# Why the heater legs drop out of the sample conductance

A suspended-bridge device measures how well a thin wire, the sample, conducts heat between two islands held in vacuum by long legs. The heater island loses most of its heat through its own legs, yet their conductance does not appear in the result. To see why, we calculated the steady heat flows for two model devices that differ only in these legs. In the second device they conduct twice as well, and the electric power was raised to restore the same heater temperature.

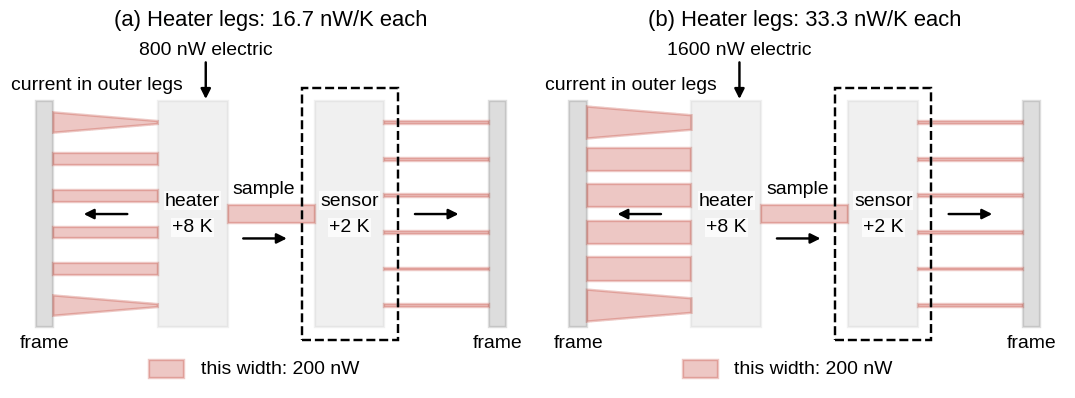

**Figure 1. Heat flow in two devices with the same sample and sensor legs.** Band width shows heat flow, not the width of the part; the key below each panel gives the scale. Temperatures are rises above the frame. Each heater leg conducts (a) 16.7 nW/K or (b) 33.3 nW/K; the six sensor legs together conduct 100 nW/K in both. The vertical arrow marks the electric power released in the heater island itself. The heating current also warms the two outer heater legs, by the same power per leg in both panels. The dashed frame encloses the sensor island and cuts every path by which heat enters or leaves it. The model has one temperature per island and no heat loss by radiation or gas.

The explanation lies in what crosses the dashed frame in Fig. 1. One band enters from the left and six thin ones leave on the right; no heater leg touches the frame. In steady state the sensor island stores no further heat, so the six thin bands together must carry what the sample delivers. This fixes the sample flow from the sensor side alone, as $G_b T_s$, where $G_b$ is the conductance of all sensor legs and $T_s$ the sensor rise. The flow is driven by the difference between the islands, $T_h - T_s$, where $T_h$ is the heater rise. The sample conductance is therefore

$$G = \frac{G_b\,T_s}{T_h - T_s}.$$

Comparing the sample band with the key gives the flow, and dividing it by 6 K gives $G = 33$ nW/K in both panels. This value includes the contacts at the two ends of the wire. The extra electric power in panel b never reaches the sample. The heater legs have gained 100 nW/K in total, which at a rise of 8 K drains a further 800 nW, exactly the difference between the two vertical arrows. The result does not depend on restoring the heater temperature, either. Had the island power stayed at 800 nW in device b, with the same heating in the outer legs, the rises would have been 4.4 K and 1.1 K. Both are smaller, but their ratio is still one quarter, and the formula again returns 33 nW/K. The heater legs set how large the temperature signals are; the sample and the sensor legs set how the heater rise is divided between them.

This independence requires that $G_b$ be known separately, and the left side of the figure shows what happens when it is not. A common way to obtain $G_b$ is from the heating power, on the assumption that both islands have equal legs. The power to be counted is more than the vertical arrow shows, because the outer heater legs produce heat along their length. Their bands widen towards the frame, and the difference between the wide and the narrow end, measured against the key, is the power $P_L$ released in one leg. Half of this heat acts back on the island, which is why the narrow ends in panel a are as thin as the sensor bands although the heater has four times the sensor's rise. The two heated legs thus add $2 \times P_L/2 = P_L$ to the island power $Q_h$, and for equal leg sets

$$G_b = \frac{Q_h + P_L}{T_h + T_s}.$$

With $P_L$ read from the taper, panel a gives 100 nW/K, the correct value. Panel b gives 180 nW/K, because the calibration credits the sensor legs with part of the heat that escapes through the better heater legs. Inserted into the formula for $G$, this turns the same sample into one of 60 nW/K. The two temperature readings are identical in the two devices and can't reveal the error. The heater legs thus vanish from the sensor's heat balance, but they return through any calibration that uses the heater's power.